# An energy gap that can be read as a distance

Move charge $q$ from a lithium atom to a fluorine atom a distance $R$ away. The model treats the atoms as separate spherical clouds, with energies for whole electrons from coupled-cluster calculations. Between whole electrons, the energy may sag below the correct straight line; $C$ is the curvature of that sag, with both atoms added. The value $C=0.603$ hartree comes from the density functional PBE, while $0.075$ hartree is a weaker sag chosen for comparison.

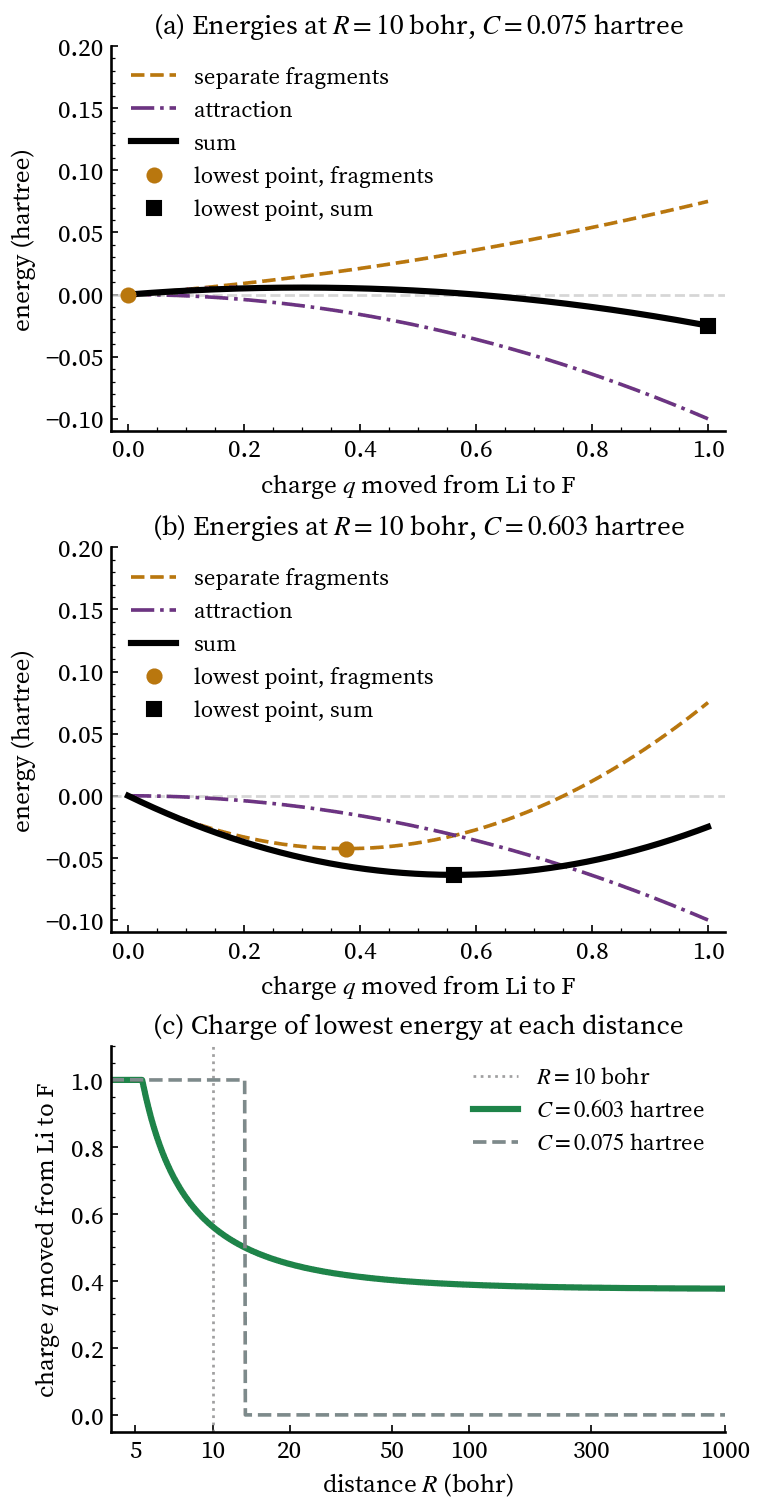

**Panel (a), right end of the orange dashed curve.** This height, 0.075 hartree, is the ionization energy of Li minus the electron affinity of F. Call it $D$. Each part can be measured on one kind of atom alone, so no distance between the two enters.

**Panel (a), black square.** At 10 bohr, the attraction between whole ions is $1/10=0.100$ hartree. It repays $D$ with 0.025 hartree to spare, so the electron moves. The hump to the left of the square shows why no fractional charge settles here.

**Panel (c), the grey drop.** The ions stop being worthwhile when attraction only just repays the cost:

$$\frac1R=D,\qquad R=\frac{1}{0.075}\approx13.3\ \text{bohr}.$$

The drop stands at this distance. Read backwards, its position gives the energy gap between two isolated atoms. Correct straight-line energies ($C=0$) put the jump at the same place, provided that the neutral and ionic states hardly mix.

**Panel (b), both ends of the black curve.** Compare their heights with those in panel (a). They are the same, because the sag vanishes at whole electrons. A test using only neutral atoms and full ions would find no fault, yet the lowest point has moved to a fractional charge.

**Panel (c), where green meets the grey drop.** Read the green curve's height here. At this distance the two ends of the energy curve are level, and a parabola with level ends has its minimum midway between them. The distance $1/D$ is still on the green curve, but no jump marks it.

**Panel (b), orange circle, then the right edge of panel (c).** Read the circle's charge and look for it as a height on the green curve at 1000 bohr. The circle was found with the attraction left out; the green curve arrives at nearly the same charge because distance has made the attraction tiny. Real Li and F atoms this far apart are neutral. The charge that remains is an error caused by the sag, and its size can be read from the fragments before they are ever paired.